\section*{Cauchy relation and elastic constants of the rigid-ion rocksalt crystal}

\subsection*{Problem}

A crystal of rigid ions with the rocksalt structure is held at a hydrostatic pressure $P$.

(a) Show that central pair forces give $C_{12}-C_{44}=2P$.

(b) Let the short-range repulsion be confined to nearest neighbours. Find $C_{11}$, $C_{12}$ and $C_{44}$. Show that at $P=0$ the last two are fixed by the ionic charge and the lattice spacing, whatever the repulsive law, and express $C_{11}$ through the bulk modulus $B$.

(c) Evaluate the result for NaCl.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \emph{Structure.} In the reference state the ions sit at $\mathbf R=r\,\mathbf n$, where $\mathbf n=(n_1,n_2,n_3)$ runs over all triples of integers and the axes are the cube axes. The sign $\chi_{\mathbf n}=(-1)^{n_1+n_2+n_3}$ is $+1$ on cation sites and $-1$ on anion sites. The nearest-neighbour distance is $r$, the cubic lattice constant is $a=2r$, and the volume per ion pair is $v=2r^3$.

\item \emph{Interactions.} The ions are at rest, cannot be polarised, and carry point charges $\pm Ze$. The energy is a sum of smooth central pair potentials $\phi_{++}$, $\phi_{--}$ and $\phi_{+-}$. Each is a Coulomb term plus a term of finite range. We use SI units and write
\begin{equation}
K=\frac{Z^2e^2}{4\pi\varepsilon_0}.
\end{equation}

\item \emph{Coulomb sums.} The Coulomb energy is that of the bulk, with no contribution from surface charges. It is defined as follows. For two ions a distance $\ell=xr$ apart, write
\begin{equation}\label{eq:gauss}
\frac1x=\frac1{\sqrt\pi}\int_0^\infty s^{-1/2}e^{-sx^2}\,ds ,
\end{equation}
replace the lower limit by $\delta>0$, sum over the lattice, and let $\delta\to0$ at the end. For $\delta>0$ the damped potential is central and falls off like a Gaussian, so its lattice sums converge absolutely.

\item \emph{Deformation.} The deformation is homogeneous and keeps two ions in the primitive cell. The crystal is taken to be stable against a small relative shift of its two sublattices.

\item \emph{Repulsion, for parts (b) and (c).} The term of finite range is a repulsion $w(\ell)$ between each ion and its six nearest neighbours, and it is zero for all other pairs.
\end{enumerate}

Repeated Cartesian indices are summed. The stress $\sigma_{ij}$ is the true (Cauchy) stress, the force per unit deformed area, positive in tension. The pressure is positive in compression. The elastic constants are the stress--strain coefficients for a small strain $\epsilon_{ij}$ measured from the state at pressure $P$:
\begin{equation}\label{eq:defC}
\sigma_{ij}=-P\delta_{ij}+C_{ijkl}\,\epsilon_{kl}.
\end{equation}
In Voigt notation $C_{11}=C_{1111}$, $C_{12}=C_{1122}$ and $C_{44}=C_{1212}$, so that a shear gives $\sigma_{12}=2C_{44}\epsilon_{12}$.

\subsection*{Solution of part (a)}

\paragraph{Step 1. The sublattices do not shift.}
Let $F$ be the deformation gradient and $J=\det F$ the ratio of the deformed volume to the reference volume. By premise 4 the cations move to $F\mathbf R$ and the anions to $F\mathbf R+\mathbf d$, where the shift $\mathbf d$ takes the value that minimises the energy $U$ per ion pair.

Every ion is at an inversion centre, because $\chi_{-\mathbf n}=\chi_{\mathbf n}$ and a translation by one nearest-neighbour vector merely exchanges the two species. Inversion through the cation at the origin sends an anion at $F\mathbf R+\mathbf d$ to $F(-\mathbf R)-\mathbf d$, and $-\mathbf R$ is again an anion site. It therefore turns the configuration $(F,\mathbf d)$ into $(F,-\mathbf d)$. Since it preserves all distances,
\begin{equation}
U(F,\mathbf d)=U(F,-\mathbf d),\qquad
\left.\frac{\partial U}{\partial\mathbf d}\right|_{\mathbf d=0}=0\quad\text{for every }F .
\end{equation}
Thus $\mathbf d=0$ is free of forces at any strain, and by premise 4 it is a minimum at small strain. Every interionic vector then transforms as $\mathbf R\to F\mathbf R$, and no internal relaxation enters the elastic constants.

\paragraph{Step 2. The energy of the deformed crystal.}
Each pair interaction is shared by two ions. The energy per ion pair is therefore half the interaction of one cation with all other ions plus half that of one anion:
\begin{equation}\label{eq:U}
U={\sum_{\mathbf n}}'\,\Phi_{\mathbf n}(\ell_{\mathbf n}),\qquad \ell_{\mathbf n}=|F\mathbf R| .
\end{equation}
The prime on the sum omits $\mathbf n=0$. Here $\Phi_{\mathbf n}=\phi_{+-}$ where $\chi_{\mathbf n}=-1$, and $\Phi_{\mathbf n}=\frac12(\phi_{++}+\phi_{--})$ where $\chi_{\mathbf n}=+1$. The Coulomb part of $\Phi_{\mathbf n}$ is $\chi_{\mathbf n}K/\ell$, and by premise 3 it contributes
\begin{equation}\label{eq:UC}
U_{\mathrm C}=\frac{K}{r\sqrt\pi}\lim_{\delta\to0}\int_\delta^\infty s^{-1/2}
\Bigl[\sum_{\mathbf n}\chi_{\mathbf n}e^{-s|F\mathbf n|^2}-1\Bigr]ds .
\end{equation}

We must show that this limit exists and may be differentiated with respect to $F$. Since $\chi_{\mathbf n}=e^{i\pi(n_1+n_2+n_3)}$, Poisson's summation formula applied to the Gaussian gives
\begin{equation}\label{eq:poisson}
\sum_{\mathbf n}\chi_{\mathbf n}e^{-s|F\mathbf n|^2}
=\frac1J\Bigl(\frac\pi s\Bigr)^{3/2}\sum_{\mathbf k}
\exp\Bigl(-\frac{|(F^{T})^{-1}\mathbf k|^2}{4s}\Bigr),
\end{equation}
where each component of $\mathbf k$ runs over the odd multiples of $\pi$. No $\mathbf k$ is zero, so the right side and its derivatives with respect to $F$ vanish faster than any power of $s$ as $s\to0$. The remaining term $-s^{-1/2}$ in \eqref{eq:UC} is integrable there and does not depend on $F$. As $s\to\infty$ the bracket and its derivatives decay exponentially. The integral and its derivatives therefore converge uniformly for $F$ near the unit matrix, and the limit $\delta\to0$ commutes with differentiation. We may expand \eqref{eq:U} term by term at $\delta>0$, and each linear relation among the coefficients survives the limit.

\paragraph{Step 3. Expansion in the Lagrangian strain.}
Define $\eta=\frac12(F^TF-1)$. The squared distance is linear in $\eta$:
\begin{equation}
\ell^2=R^2+2\eta_{ij}R_iR_j .
\end{equation}
Regard each potential as a function of the squared distance, $\Phi(\ell)=\psi(\ell^2)$, with the label $\mathbf n$ suppressed. The chain rule gives, at $\ell=R$,
\begin{equation}
\psi'=\frac{\Phi'}{2R},\qquad
\psi''=\frac1{4R^2}\Bigl(\Phi''-\frac{\Phi'}{R}\Bigr),
\end{equation}
where a prime on a function denotes the derivative with respect to its own argument. Taylor's theorem reads
\begin{equation}
\psi(\ell^2)=\psi(R^2)+2\psi'\,\eta_{ij}R_iR_j+2\psi''\,(\eta_{ij}R_iR_j)^2+O(\eta^3).
\end{equation}
Summing over the lattice and dividing by $v$, we obtain the energy per unit reference volume,
\begin{equation}\label{eq:W}
W=\frac Uv=W_0+T^0_{ij}\eta_{ij}+\tfrac12A_{ijkl}\eta_{ij}\eta_{kl}+O(\eta^3),
\end{equation}
with the coefficients
\begin{align}
T^0_{ij}&=\frac1v{\sum_{\mathbf n}}'\,\Phi'\,\frac{R_iR_j}{R},\label{eq:T0}\\
A_{ijkl}&=\frac1v{\sum_{\mathbf n}}'\Bigl(\Phi''-\frac{\Phi'}R\Bigr)\frac{R_iR_jR_kR_l}{R^2}.\label{eq:A}
\end{align}
The four indices of $A_{ijkl}$ occur in a product of components of one vector. Hence $A_{ijkl}$ is unchanged by any permutation of its indices. This property rests on the central forces, which make the energy a function of distances, and on Step 1, which makes each squared distance linear in $\eta$.

\paragraph{Step 4. Cubic symmetry.}
The lattice and the potentials $\Phi_{\mathbf n}$ are unchanged when one component of $\mathbf n$ changes sign and when the components are permuted. The sign changes remove every sum that contains an odd power of a component. The permutations make the three axes equivalent. Equation \eqref{eq:T0} therefore reduces to
\begin{equation}\label{eq:P}
T^0_{ij}=-P\delta_{ij},\qquad
P=-\frac1{3v}{\sum_{\mathbf n}}'R\,\Phi'=-\frac{dU}{dv}.
\end{equation}
The last equality identifies $P$ as the pressure. It follows because a uniform change of scale has $dR/R=dr/r$ and $dv/v=3\,dr/r$.

Equation \eqref{eq:A} has two independent components, which we call $A_{11}$ and $A_{12}$:
\begin{equation}\label{eq:cauchyA}
A_{1111}=A_{11},\qquad A_{1122}=A_{1212}=A_{12}.
\end{equation}
The equality $A_{1122}=A_{1212}$ is the Cauchy relation for the second derivatives of the energy with respect to $\eta$. It holds at any pressure.

\paragraph{Step 5. From energy derivatives to stress.}
The constants in \eqref{eq:defC} are derivatives of the true stress, so we need $\sigma$ in terms of $W$. Change $F$ by $dF$. Relative to the deformed state this is the small strain
\begin{equation}
d\epsilon=\tfrac12\bigl[dF\,F^{-1}+(dF\,F^{-1})^T\bigr],
\end{equation}
and the Lagrangian strain changes by
\begin{equation}
d\eta=\tfrac12\bigl(dF^TF+F^TdF\bigr)=F^T\,d\epsilon\,F .
\end{equation}
The work done on one ion pair, whose volume is now $Jv$, is $Jv\,\sigma_{ij}\,d\epsilon_{ij}$. It equals the change of energy $v\,T_{ij}\,d\eta_{ij}$, where $T_{ij}=\partial W/\partial\eta_{ij}$. Since $d\epsilon$ is an arbitrary symmetric matrix,
\begin{equation}\label{eq:sigma}
\sigma=\frac1J\,F\,T\,F^T,\qquad
T_{ij}=-P\delta_{ij}+A_{ijkl}\eta_{kl}+O(\eta^2).
\end{equation}

Now put $F=1+H$ with $H$ small, and $\epsilon=\frac12(H+H^T)$. To first order in $H$ we have $\eta=\epsilon$, $1/J=1-\epsilon_{kk}$ and $FF^T=1+2\epsilon$. Substitution in \eqref{eq:sigma} gives
\begin{equation}
\sigma_{ij}=-P\delta_{ij}+A_{ijkl}\epsilon_{kl}+P\delta_{ij}\epsilon_{kk}-2P\epsilon_{ij}.
\end{equation}
The third term comes from the factor $1/J$, and the fourth from the two factors $F$ acting on the initial stress. The antisymmetric part of $H$, a rotation, has dropped out. Comparison with \eqref{eq:defC} yields
\begin{equation}
C_{ijkl}=A_{ijkl}+P\bigl(\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}\bigr).
\end{equation}

\paragraph{Step 6. The Cauchy relation.}
Taking the components $C_{1111}$, $C_{1122}$ and $C_{1212}$ and using \eqref{eq:cauchyA}, we find
\begin{equation}\label{eq:CA}
C_{11}=A_{11}-P,\qquad C_{12}=A_{12}+P,\qquad C_{44}=A_{12}-P .
\end{equation}
Subtraction of the last two gives the answer to part (a):
\begin{equation}\label{eq:cauchy}
\boxed{\,C_{12}-C_{44}=2P\,}
\end{equation}
It holds under premises 1 to 4, for any form of the pair potentials and any number of interacting shells. At $P=0$ it becomes $C_{12}=C_{44}$.

The bulk modulus $B=-v\,dP/dv$ follows from the same constants. A uniform strain $\epsilon_{ij}=\lambda\delta_{ij}$ changes the volume by the fraction $3\lambda$. By \eqref{eq:defC} it changes the pressure by $-(C_{11}+2C_{12})\lambda$. Hence, at any pressure,
\begin{equation}\label{eq:B}
B=\tfrac13\bigl(C_{11}+2C_{12}\bigr).
\end{equation}

\subsection*{Solution of part (b)}

\paragraph{Step 7. Coulomb and repulsive contributions.}
Define three pure numbers, with the sums understood as in premise 3:
\begin{equation}\label{eq:sums}
M=-{\sum_{\mathbf n}}'\frac{\chi_{\mathbf n}}{|\mathbf n|},\qquad
S_{11}={\sum_{\mathbf n}}'\frac{\chi_{\mathbf n}n_1^4}{|\mathbf n|^5},\qquad
S_{12}={\sum_{\mathbf n}}'\frac{\chi_{\mathbf n}n_1^2n_2^2}{|\mathbf n|^5}.
\end{equation}
Here $M$ is the Madelung constant referred to the nearest-neighbour distance. With premise 5 the energy of the cubic crystal is
\begin{equation}
U(r)=-\frac{MK}{r}+6w(r).
\end{equation}
Since $dv=6r^2dr$, equation \eqref{eq:P} gives the equation of state
\begin{equation}\label{eq:eos}
P=-\frac{MK}{6r^4}-\frac{w'(r)}{r^2}.
\end{equation}

For the Coulomb term, $\Phi''-\Phi'/R=3\chi_{\mathbf n}K/R^3$. Inserting this in \eqref{eq:A} with $\mathbf R=r\mathbf n$ and $v=2r^3$ gives the contributions $3KS_{11}/(2r^4)$ to $A_{11}$ and $3KS_{12}/(2r^4)$ to $A_{12}$.

The six repulsive bonds lie along the cube axes. The two along the first axis have $R_1^4/R^2=r^2$, and the other four have $R_1=0$. They add $2r^2(w''-w'/r)/(2r^3)$ to $A_{11}$. The product $R_1^2R_2^2$ is zero for all six bonds, so they add nothing to $A_{12}$. Altogether,
\begin{equation}\label{eq:Amodel}
A_{11}=\frac{3S_{11}}2\,\frac K{r^4}+\frac{w''}r-\frac{w'}{r^2},\qquad
A_{12}=\frac{3S_{12}}2\,\frac K{r^4}.
\end{equation}

\paragraph{Step 8. The lattice sums.}
The Gaussian in \eqref{eq:gauss} factorises into one factor for each axis. We therefore introduce
\begin{equation}\label{eq:theta}
\theta(s)=\sum_{m=-\infty}^{\infty}(-1)^me^{-sm^2}
=1+2\sum_{m=1}^\infty(-1)^me^{-sm^2}.
\end{equation}
The one-dimensional form of \eqref{eq:poisson} gives a second series for the same function,
\begin{equation}\label{eq:dual}
\theta(s)=2\sqrt{\frac\pi s}\,\sum_{m=0}^\infty
\exp\Bigl[-\frac{\pi^2(2m+1)^2}{4s}\Bigr].
\end{equation}
A factor $m^2$ in the summand of \eqref{eq:theta} turns $\theta$ into $-\theta'$, and a factor $m^4$ turns it into $\theta''$. The coefficient $\psi''$ involves two derivatives of \eqref{eq:gauss} with respect to $x^2$, which give
\begin{equation}
\frac1{x^5}=\frac4{3\sqrt\pi}\int_0^\infty s^{3/2}e^{-sx^2}\,ds .
\end{equation}
Summing under the integral sign, as premise 3 prescribes, reduces each triple sum to a single integral:
\begin{align}
M&=\frac1{\sqrt\pi}\int_0^\infty s^{-1/2}\,(1-\theta^3)\,ds,\label{eq:Mint}\\
S_{11}&=\frac4{3\sqrt\pi}\int_0^\infty s^{3/2}\,\theta^2\,\theta''\,ds,\\
S_{12}&=\frac4{3\sqrt\pi}\int_0^\infty s^{3/2}\,\theta\,(\theta')^2\,ds .
\end{align}
Every term of \eqref{eq:dual} is positive, so $\theta>0$ and therefore $S_{12}>0$.

The three numbers are not independent. Use $(\theta^3-1)''=3\theta^2\theta''+6\theta(\theta')^2$ and integrate twice by parts. The boundary terms vanish, at $s=0$ by \eqref{eq:dual} and at infinity by \eqref{eq:theta}. The two integrations supply the factor $\frac32\cdot\frac12$, and so
\begin{equation}\label{eq:rule}
3S_{11}+6S_{12}=\frac4{3\sqrt\pi}\int_0^\infty s^{3/2}(\theta^3-1)''\,ds
=\frac1{\sqrt\pi}\int_0^\infty s^{-1/2}(\theta^3-1)\,ds=-M .
\end{equation}

To evaluate the integrals, split each at $s=\pi$. Use \eqref{eq:dual} below that point and \eqref{eq:theta} above it, keeping the terms up to $m=4$ in each series. Numerical quadrature gives the following parts and totals.
\begin{center}
\begin{tabular}{lrrr}
\hline
 & $0<s<\pi$ & $s>\pi$ & total\\
\hline
$M$ & $1.67770$ & $0.06986$ & $1.74756$\\
$S_{11}$ & $-0.52530$ & $-0.52089$ & $-1.04619$\\
$S_{12}$ & $0.21323$ & $0.01860$ & $0.23183$\\
\hline
\end{tabular}
\end{center}
The totals give $3S_{11}+6S_{12}=-1.7476$, in agreement with \eqref{eq:rule}. We define
\begin{equation}\label{eq:gamma}
\gamma=\tfrac32S_{12}=0.3477,
\end{equation}
and the sum rule then reads $\frac32S_{11}=-\frac12M-2\gamma$.

\paragraph{Step 9. The three elastic constants.}
The equation of state \eqref{eq:eos} fixes the slope of the repulsion: $-w'/r^2=P+MK/(6r^4)$. Insert this and the sum rule in \eqref{eq:Amodel}:
\begin{equation}
A_{11}=\frac{w''}r+P+\Bigl(\frac M6-\frac M2-2\gamma\Bigr)\frac K{r^4},\qquad
A_{12}=\gamma\frac K{r^4}.
\end{equation}
Equation \eqref{eq:CA} now gives, with $r$ the spacing at pressure $P$,
\begin{align}
C_{11}&=\frac{w''(r)}r-\Bigl(\frac M3+2\gamma\Bigr)\frac K{r^4},\label{eq:C11}\\
C_{12}&=\gamma\frac K{r^4}+P,\label{eq:C12}\\
C_{44}&=\gamma\frac K{r^4}-P.\label{eq:C44}
\end{align}
At $P=0$ the spacing is $r_0$, the solution of $w'(r_0)=-MK/(6r_0^2)$. Equations \eqref{eq:C12}, \eqref{eq:C44} and \eqref{eq:B} then give the answer to part (b), valid under premises 1 to 5:
\begin{equation}\label{eq:result}
\boxed{\,C_{12}=C_{44}=0.348\,\frac{Z^2e^2}{4\pi\varepsilon_0r_0^4},\qquad
C_{11}=3B-2C_{12}\,}
\end{equation}
The function $w$ does not appear in $C_{12}$ or $C_{44}$. Two repulsive laws that produce the same $r_0$ produce the same $C_{12}$ and $C_{44}$.

\paragraph{Step 10. Two checks.}
First obtain the bulk modulus from the equation of state. Differentiating \eqref{eq:eos} and then eliminating $w'$ gives
\begin{equation}\label{eq:Bdirect}
B=-\frac r3\frac{dP}{dr}
=\frac{w''}{3r}-\frac{2w'}{3r^2}-\frac{2MK}{9r^4}
=\frac{w''}{3r}-\frac{MK}{9r^4}+\frac{2P}3 .
\end{equation}
The same expression results from inserting \eqref{eq:C11} and \eqref{eq:C12} in \eqref{eq:B}, where $\gamma$ cancels.

Next obtain $C_{44}$ from a simple shear, $R_1\to R_1+gR_2$. The volume is unchanged and $\sigma_{12}=C_{44}g$, so the work per ion pair is $\frac12vC_{44}g^2=r^3C_{44}g^2$ to second order. The squared distances become $r^2(|\mathbf n|^2+2gn_1n_2+g^2n_2^2)$. The terms of first order in $g$ cancel in the lattice sum, and the Coulomb energy changes by
\begin{equation}
\Delta U_{\mathrm C}=\frac Kr\,g^2\,{\sum_{\mathbf n}}'\chi_{\mathbf n}
\Bigl(\frac{3n_1^2n_2^2}{2|\mathbf n|^5}-\frac{n_2^2}{2|\mathbf n|^3}\Bigr)
=\frac Kr\Bigl(\gamma+\frac M6\Bigr)g^2 .
\end{equation}
Here cubic symmetry has been used to replace $n_2^2$ by $|\mathbf n|^2/3$ in the second term. The two repulsive bonds along the second axis lengthen to $r\sqrt{1+g^2}$, and the other four keep their length, so the repulsive energy changes by $rw'g^2$. Adding the two changes and dividing by $r^3g^2$,
\begin{equation}
C_{44}=\Bigl(\gamma+\frac M6\Bigr)\frac K{r^4}+\frac{w'}{r^2}=\gamma\frac K{r^4}-P ,
\end{equation}
which is \eqref{eq:C44}. This form shows why the repulsive law drops out. The repulsion enters the shear energy through its slope, and the balance of forces ties that slope to the Madelung attraction and the pressure.

\paragraph{Step 11. Dependence of $B$ and $C_{11}$ on the repulsive law.}
At $P=0$ describe the curvature of the repulsion by the pure number
\begin{equation}
\kappa=-\frac{r_0\,w''(r_0)}{w'(r_0)} .
\end{equation}
The equilibrium condition gives $w''(r_0)=\kappa MK/(6r_0^3)$. Equations \eqref{eq:Bdirect} and \eqref{eq:result} become
\begin{equation}\label{eq:kappa}
B=\frac{M(\kappa-2)}{18}\,\frac K{r_0^4},\qquad
C_{11}=\Bigl[\frac{M(\kappa-2)}6-2\gamma\Bigr]\frac K{r_0^4}.
\end{equation}
An exponential law $w\propto e^{-\ell/\rho}$ has $\kappa=r_0/\rho$. A power law $w\propto\ell^{-p}$ has $\kappa=p+1$. In both cases the prefactor is fixed by $r_0$.

A cubic crystal at $P=0$ is stable against small homogeneous strains when $B$, $C_{44}$ and $C_{11}-C_{12}$ are all positive. Here $C_{44}>0$ because $\gamma>0$. Since $C_{11}-C_{12}=3(B-C_{12})$, the other two conditions are both met when $B>\gamma K/r_0^4$, that is, when
\begin{equation}\label{eq:stable}
\kappa>2+\frac{18\gamma}M=5.58.
\end{equation}

\subsection*{Solution of part (c)}

The compiled lattice constant of NaCl at 300 K is $a=5.64$~\AA\ (Wikipedia). We take half of it as the spacing of the static model at $P=0$, so that $r_0=2.82$~\AA, and we use the assumed charge number $Z=1$. Then $K=14.40$~eV\,\AA, and the scale of the elastic constants is
\begin{equation}
\frac K{r_0^4}=36.48\ \mathrm{GPa}.
\end{equation}
Equation \eqref{eq:result} gives, with no parameter of the repulsion,
\begin{equation}
\boxed{\,C_{12}=C_{44}=0.3477\times36.48\ \mathrm{GPa}=12.7\ \mathrm{GPa}\,}
\end{equation}

For $B$ and $C_{11}$ a repulsive law is needed. We take an exponential law with the assumed range $\rho=0.3$~\AA\ and, as a second choice, a power law with the assumed exponent $p=8$. Both satisfy \eqref{eq:stable}. Equation \eqref{eq:kappa} gives the first two rows of the table. The last row holds the compiled values at 300 K (Wang et al. 2016), with $B$ formed from them by \eqref{eq:B}. All moduli are in GPa.
\begin{center}
\begin{tabular}{lccccc}
\hline
 & $\kappa$ & $B$ & $C_{11}$ & $C_{12}$ & $C_{44}$\\
\hline
Model, exponential law & $9.4$ & $26.2$ & $53.3$ & $12.7$ & $12.7$\\
Model, power law & $9.0$ & $24.8$ & $49.0$ & $12.7$ & $12.7$\\
NaCl, compiled & -- & $25.2$ & $49.5$ & $13.11$ & $12.66$\\
\hline
\end{tabular}
\end{center}
The values of $B$ and $C_{11}$ in the first two rows rest on the assumed $\rho$ and $p$ and belong to the model. The compiled $C_{12}$ and $C_{44}$ differ by $0.45$~GPa, whereas by \eqref{eq:cauchy} any pair potentials that obey premises 1 to 4 give a difference of zero at $P=0$. The model's common value, $C_{12}=C_{44}=12.7$~GPa, lies between the two: it is $3.2$\,\% below the compiled $C_{12}$ and $0.2$\,\% above the compiled $C_{44}$.

The common value $C_{12}=C_{44}$ stays at 12.7 GPa whatever the curvature $\kappa$ of the repulsion, while $B$ and $C_{11}$ rise linearly with it, as plotted from \eqref{eq:result} and \eqref{eq:kappa} at $P=0$ with $r_0=2.82$~\AA\ and $Z=1$ held fixed. The three lines meet at $\kappa=5.58$, below which $C_{11}<C_{12}$ and the crystal is unstable. The assumed power law ($\kappa=9.0$) and exponential law ($\kappa=9.4$) both lie well on the stable side.

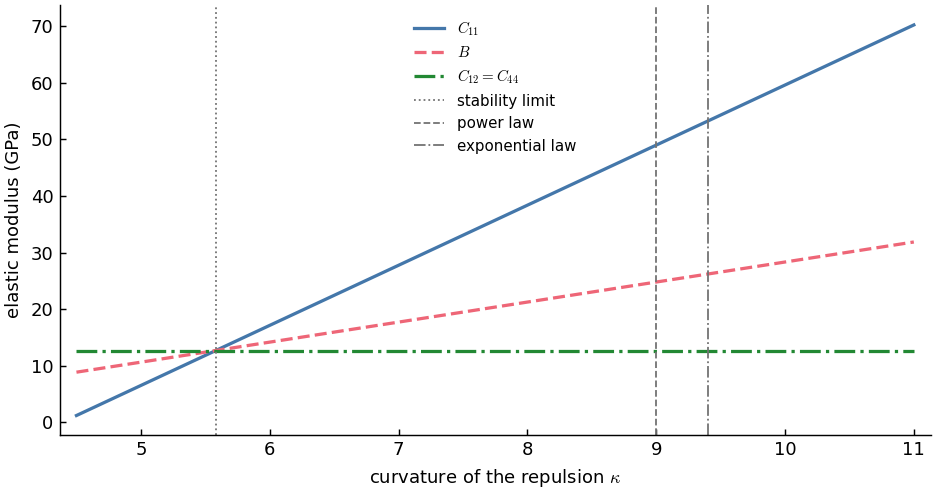

